# Singular axes and Voigt waves in an absorbing biaxial crystal

**Student.** An optic axis is a direction in which both polarisations have the same refractive index. Absorption makes the indices complex. Why should that change anything but the brightness?

**Lecturer.** Because two complex indices can coincide while one of the two polarisations disappears. Six problems will show it. The premises are a linear, homogeneous, nonmagnetic crystal with a symmetric relative dielectric tensor $\varepsilon$ and inverse $\eta=\varepsilon^{-1}$. Fields vary as $e^{-i\omega t}$, so a forward wave $e^{ik_0nz}$, with $k_0=\omega/c$, decays when $\operatorname{Im}n>0$.

## Problem 1: two components are enough

**Lecturer.** Let all fields depend on position through $z$ alone. Find the equation for $\mathbf D$.

### Solution

**Student.** I would start from $\mathbf E$.

**Lecturer.** Do, and then eliminate it. Maxwell's equations $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\mathbf D$ give

$$\nabla\times\nabla\times\mathbf E=\omega^2\mu_0\mathbf D .$$

For fields of $z$ alone, the left side has transverse part $-\mathbf E_\perp''$ and no $z$ component. Hence $D_z=0$, and $\mathbf D$ has two components. Since $\mathbf E=\eta\mathbf D/\varepsilon_0$, the transverse part of $\mathbf E$ needs just the transverse block $\eta_\perp$:

$$\eta_\perp\mathbf D''=-k_0^2\,\mathbf D .$$

Inserting $\mathbf D=\mathbf d\,e^{ik_0nz}$ with constant $\mathbf d$ gives

$$\eta_\perp\mathbf d=\lambda\,\mathbf d,\qquad \lambda=\frac1{n^2}.$$

**Student.** And $E_z$?

**Lecturer.** It may be nonzero, but it follows from $\mathbf D$ through $\eta$. It adds no unknown.

## Problem 2: equal eigenvalues, one eigenvector

**Lecturer.** Write $\eta_{11},\eta_{22},\eta_{12}$ for the entries of $\eta_\perp$. When do its eigenvalues coincide, and which polarisations remain?

### Solution

**Student.** The eigenvalues are

$$\lambda_\pm=\frac{\eta_{11}+\eta_{22}}{2}\pm\frac{1}{2}\sqrt{(\eta_{11}-\eta_{22})^2+4\eta_{12}^2}.$$

They coincide when both squares vanish, so the matrix is a multiple of the identity and every polarisation works.

**Lecturer.** For real entries, yes. Complex squares can cancel without vanishing:

$$\eta_{11}-\eta_{22}=2i\sigma\,\eta_{12},\qquad \sigma=\pm1 .$$

Take $\eta_{12}\neq0$ and subtract the common eigenvalue $\lambda$:

$$\eta_\perp=\lambda\,\mathbb 1+N,\qquad N=\eta_{12}\begin{pmatrix}i\sigma&1\\1&-i\sigma\end{pmatrix},\qquad N^2=0 .$$

An eigenvector must satisfy $N\mathbf d=0$, so $d_2=-i\sigma d_1$. Up to a factor there is one:

$$\mathbf d=(1,-i\sigma).$$

**Student.** A symmetric matrix has a full set of eigenvectors. You have lost one.

**Lecturer.** That theorem is for real symmetric matrices. This one is complex symmetric, not Hermitian. The surviving polarisation is circular: the real part of $(1,-i\sigma)e^{-i\omega t}$ is $(\cos\omega t,-\sigma\sin\omega t)$.

A direction with $\eta_{12}\ne0$ and this coincidence is called a **singular axis**. If $\eta_{12}=0$ as well, then $N=0$, and your ordinary optic axis returns.

## Problem 3: the missing solution

**Lecturer.** On a singular axis, find the forward wave that starts with the other circular polarisation, $\mathbf a=(1,i\sigma)$.

### Solution

**Student.** There is no such wave. You just proved that it is not an eigenpolarisation.

**Lecturer.** It cannot keep its polarisation. It can still enter the crystal. Put $\zeta=k_0z$ and try

$$\mathbf D=(\mathbf a+\mathbf b\,\zeta)\,e^{in\zeta}.$$

Two derivatives with respect to $\zeta$ give $\left[-n^2(\mathbf a+\mathbf b\zeta)+2i\,n\,\mathbf b\right]e^{in\zeta}$. Insert this into $\eta_\perp\,d^2\mathbf D/d\zeta^2=-\mathbf D$, use $\lambda n^2=1$, and compare powers of $\zeta$:

- The terms linear in $\zeta$ require $N\mathbf b=0$.
- The constant terms, with $N\mathbf b=0$, require $-n^{2}N\mathbf a+\dfrac{2i}{n}\mathbf b=0$.

The second line yields

$$\mathbf b=-\frac i2\,n^3N\mathbf a .$$

The first line then holds because $N^2=0$. For $\mathbf a=(1,i\sigma)$ we have $N\mathbf a=2i\sigma\eta_{12}(1,-i\sigma)$, and therefore

$$\mathbf D=\left[(1,i\sigma)+\sigma n^3\eta_{12}\,k_0z\,(1,-i\sigma)\right]e^{ik_0nz}.$$

This is the **Voigt wave**. The entering circular component feeds the surviving one, whose amplitude acquires a linear prefactor.

**Student.** Could there be further forward waves that we missed?

**Lecturer.** The vector $\mathbf a$ was free until the last step. Its two components give two independent forward solutions. Replacing $n$ by $-n$ gives two backward ones. The second-order equation for two components has four independent solutions, so the set is complete.

## Problem 4: where the singular axes lie

**Lecturer.** Now take an orthorhombic crystal. Its symmetry gives the real and imaginary parts of $\varepsilon$ the same principal axes $a,b,c$. Let $\eta_a,\eta_b,\eta_c$ be the complex principal values of $\eta$. Find the singular axes.

Define $\Delta=\eta_a-\eta_c\neq0$ and a complex angle $V=V'+iV''$ by

$$\sin V=\sqrt{\frac{\eta_a-\eta_b}{\Delta}},\qquad \cos V=\sqrt{\frac{\eta_b-\eta_c}{\Delta}},$$

with principal roots. Assume $0<V'<\pi/2$ and $V''\neq0$.

### Solution

**Student.** A complex angle is not a direction.

**Lecturer.** Agreed. The propagation direction $\mathbf s$ stays real. Let $\theta$ be its tilt from $c$ towards $a$, and $\psi$ its elevation out of the $ac$ plane:

$$\mathbf s=(\cos\psi\sin\theta,\ \sin\psi,\ \cos\psi\cos\theta).$$

As first and second transverse axes take

$$\mathbf t=(\cos\theta,0,-\sin\theta),\qquad \mathbf w=(-\sin\psi\sin\theta,\ \cos\psi,\ -\sin\psi\cos\theta).$$

Then $\mathbf t,\mathbf w,\mathbf s$ is right-handed, and

$$\begin{aligned}
\eta_{11}&=\eta_a\cos^2\theta+\eta_c\sin^2\theta,\\
\eta_{22}&=\sin^2\psi\,(\eta_a\sin^2\theta+\eta_c\cos^2\theta)+\eta_b\cos^2\psi,\\
\eta_{12}&=-\tfrac12\Delta\sin\psi\sin2\theta .
\end{aligned}$$

Substitute $\eta_a=\eta_b+\Delta\sin^{2}V$ and $\eta_c=\eta_b-\Delta\cos^{2}V$. With $s_\pm=\sin(V\pm\theta)$ and $c_\pm=\cos(V\pm\theta)$,

$$\eta_{11}-\eta_{22}=\Delta\,(s_+s_-+\sin^2\psi\;c_+c_-),\qquad \sin2\theta=s_+c_--c_+s_- .$$

The mixed products cancel in the discriminant:

$$\begin{aligned}
(\lambda_+-\lambda_-)^2&=(\eta_{11}-\eta_{22})^2+4\eta_{12}^2\\
&=\Delta^2(s_+^2+\sin^2\psi\,c_+^2)(s_-^2+\sin^2\psi\,c_-^2)\\
&=\Delta^2\left[1-\cos^2\psi\cos^2(V+\theta)\right]\left[1-\cos^2\psi\cos^2(V-\theta)\right].
\end{aligned}$$

**Student.** So the second bracket vanishes at $\theta=V$, $\psi=0$.

**Lecturer.** With real $V$, yes. That is the transparent optic axis. With complex $V$ we need $\cos\psi\cos(V-\theta)=\pm1$, where

$$\cos(V-\theta)=\cos(V'-\theta)\cosh V''-i\sin(V'-\theta)\sinh V'' .$$

The imaginary part must vanish, so $\theta=V'$. The real part then fixes $\cos\psi=1/\cosh V''$. There are two answers:

$$\boxed{\theta=V',\qquad \tan\psi=\tau\sinh V'',\qquad \tau=\pm1 .}$$

The axis splits at right angles to the $ac$ plane. The first bracket gives the mirror pair at $\theta=-V'$, so the crystal has four singular axes.

**Student.** You still owe me $\eta_{12}\ne0$ and the handedness.

**Lecturer.** Here $\sin\psi=\tau\tanh V''$. Inserting $\theta=V'$ and $V=V'+iV''$ gives

$$\eta_{11}-\eta_{22}=2i\Delta\tanh V''\sin V'\cos V',\qquad \eta_{12}=-\tau\Delta\tanh V''\sin V'\cos V' .$$

Neither vanishes under our assumptions. Their ratio is $-2i\tau$, so $\sigma=-\tau$, and the surviving polarisation is $(1,i\tau)$ in the axes $\mathbf t,\mathbf w$. The two singular axes born from one optic axis carry opposite circular polarisations.

**Student.** Does any absorption cause the splitting?

**Lecturer.** No. The defining relations give $\tan^{2}V=(\eta_a-\eta_b)/(\eta_b-\eta_c)$. If absorption leaves this ratio real and positive, $V$ is real and $V''=0$. A ratio that is not real makes $V''\neq0$.

## Problem 5: walking around a singular axis

**Lecturer.** Tilt $\mathbf s$ by a small angle $\rho$ away from the axis at $\theta=V'$, $\tan\psi=\tau\sinh V''$. Let $\varphi$ be the azimuth of the tilt, measured from $\mathbf t$ towards $\mathbf w$. How do the two indices separate?

### Solution

**Student.** Linearly in $\rho$, I expect, as near an ordinary optic axis.

**Lecturer.** Test that on the second bracket, $B=1-\cos^2\psi\cos^2(V-\theta)$. For real $V$ it starts as $\psi^2+(\theta-V)^2$, and its root is indeed linear in the tilt. At the singular axis the first derivatives survive:

$$\frac{\partial B}{\partial\psi}=2\tau\sinh V'',\qquad \frac{\partial B}{\partial\theta}=-2i\tanh V'' .$$

A displacement $\rho\sin\varphi$ along $\mathbf w$ changes $\psi$ by that amount. A displacement $\rho\cos\varphi$ along $\mathbf t$ changes $\theta$ by $\rho\cos\varphi/\cos\psi=\rho\cos\varphi\cosh V''$. To first order,

$$B=-2i\sinh V''\,\rho\,(\cos\varphi+i\tau\sin\varphi)=-2i\sinh V''\,\rho\,e^{i\tau\varphi}.$$

The other bracket has the nonzero value $G=1-\cos^2\psi\cos^2(V+V')$, because its zeros lie at $\theta=-V'$. From $n=\lambda^{-1/2}$ we have $\delta n=-\tfrac12n^3\,\delta\lambda$, so to leading order

$$n_+-n_-=-\tfrac12n^3\Delta\sqrt{-2iG\sinh V''}\;\sqrt\rho\;e^{i\tau\varphi/2}.$$

**Student.** After a full turn, $\varphi$ has grown by $2\pi$ and I am back at the same direction. But your difference has changed sign.

**Lecturer.** The pair of indices is the same, with its members exchanged. Follow one index continuously around the axis and you arrive at the other. A second turn restores it. The singular axis is a square-root branch point of $n$.

## Problem 6: a pleochroic semiconductor crystal

**Lecturer.** Pleochroic means that absorption depends on the direction of polarisation. Take a model orthorhombic semiconductor at a vacuum wavelength of 600 nm, in the visible. Its principal complex indices $n_j+i\kappa_j$ are assumed, so the results belong to the model:

| Axis | Assumed $n_j$ | Assumed $\kappa_j$ |
|---|---|---|
| $a$ | 2.50 | 0.002 |
| $b$ | 2.56 | 0.010 |
| $c$ | 2.70 | 0.004 |

Locate one pair of singular axes. Then follow the circular wave that is not an eigenpolarisation into the crystal.

### Solution

**Student.** The principal values are $\eta_j=(n_j+i\kappa_j)^{-2}$. How do I extract a complex angle without choosing a wrong branch?

**Lecturer.** Use $\cos V+i\sin V=e^{iV}$. Its modulus is $e^{-V''}$ and its argument is $V'$. This gives

- $V'$ = 34.8°, the tilt from $c$ towards $a$,
- $V''$ = 0.0414,
- $|\psi|$ = 2.37°, the elevation on either side of the $ac$ plane.

The single optic axis has become two singular axes, 4.74° apart.

**Student.** The absorption indices are all far below the real ones. Could I treat the pair as one axis and forget the Voigt wave?

**Lecturer.** Let the wave decide. On either singular axis $1/n^2=(\eta_{11}+\eta_{22})/2$, so $n$ has real part 2.560 and imaginary part $n''$ = 0.00627. The strength of the linear term is

$$g=|n^3\eta_{12}|=\left|n^3\Delta\tanh V''\sin V'\cos V'\right| ,$$

which here equals 0.00743. It exceeds $n''$, so conversion competes with decay.

Just inside the crystal, at $z=0$, let $\mathbf D$ be $(1,-i\tau)$, and consider the forward wave alone. The two circular vectors are orthogonal in the Hermitian sense and equally long. Relative to $|\mathbf D(0)|^2$, the two components therefore carry

$$\text{original: }e^{-2n''k_0z},\qquad \text{converted: }e^{-2n''k_0z}(gk_0z)^2.$$

They are equal at $z=1/(gk_0)$, which is 12.9 μm. There the polarisation is linear, since two opposite circular components of equal size add up to a linear one.

**Student.** A converted part that grows as $z^2$, in an absorbing crystal?

**Lecturer.** Multiplied by a decaying exponential. Setting its derivative to zero gives the maximum at $z=1/(n''k_0)$, or 15.2 μm. Its value there is $e^{-2}(g/n'')^2$ = 0.190, relative to the initial $|\mathbf D|^2$.

**Student.** Does the sum ever rise?

**Lecturer.** With $\zeta=k_0z$, the derivative of $(1+g^2\zeta^2)e^{-2n''\zeta}$ has the sign of

$$g^2\zeta-n''(1+g^2\zeta^2)\le g\zeta\,(g-2n''),$$

because $(1-g\zeta)^2\ge0$. In this model $n''>g/2$, so the right side is negative for $\zeta>0$. At $\zeta=0$ the left side is $-n''$. The total $|\mathbf D|^2$ falls at every depth.

The converted part rises from zero, overtakes the original one at 12.9 μm and peaks soon afterwards, while their sum falls throughout. Plotted against depth are the two circular parts and the total, relative to $|\mathbf D(0)|^2$, for the forward wave that starts as $(1,-i\tau)$ on a singular axis. The vacuum wavelength is fixed at 600 nm, and the principal indices are those of the table.

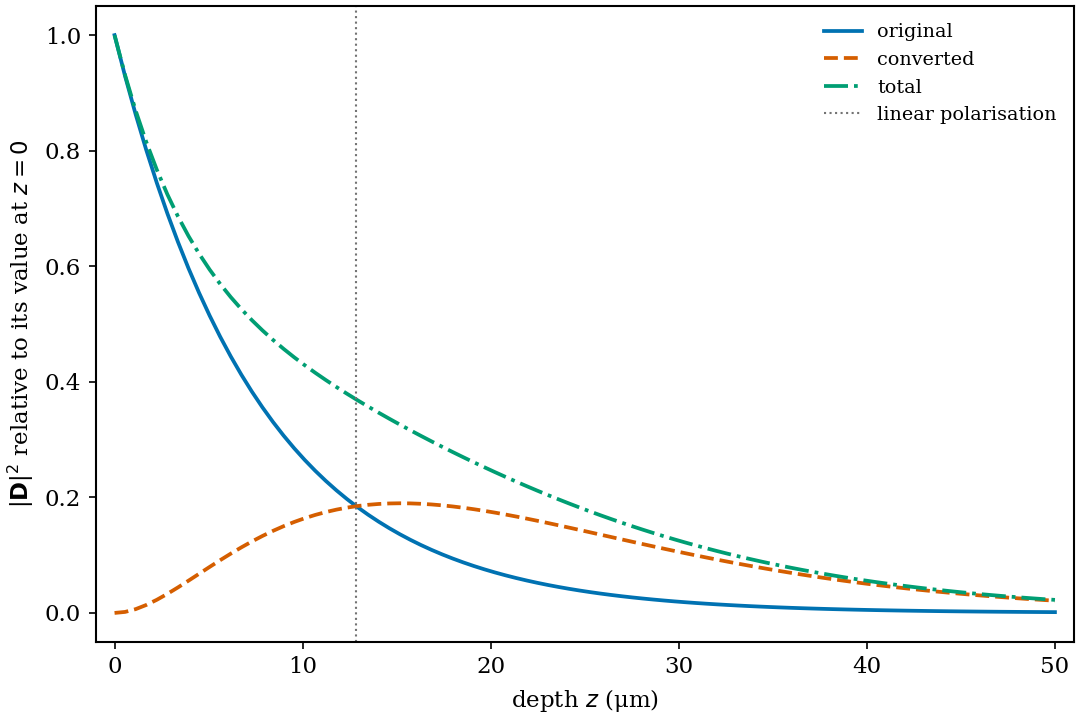

**Student.** And if I send in the other circular polarisation?

**Lecturer.** Then $\mathbf D(0)$ is $(1,i\tau)$, the eigenpolarisation. It keeps its shape and decays as $e^{-2n''k_0z}$ in $|\mathbf D|^2$. One handedness passes unchanged in shape, while the opposite one is converted into it. On the partner axis the roles are exchanged.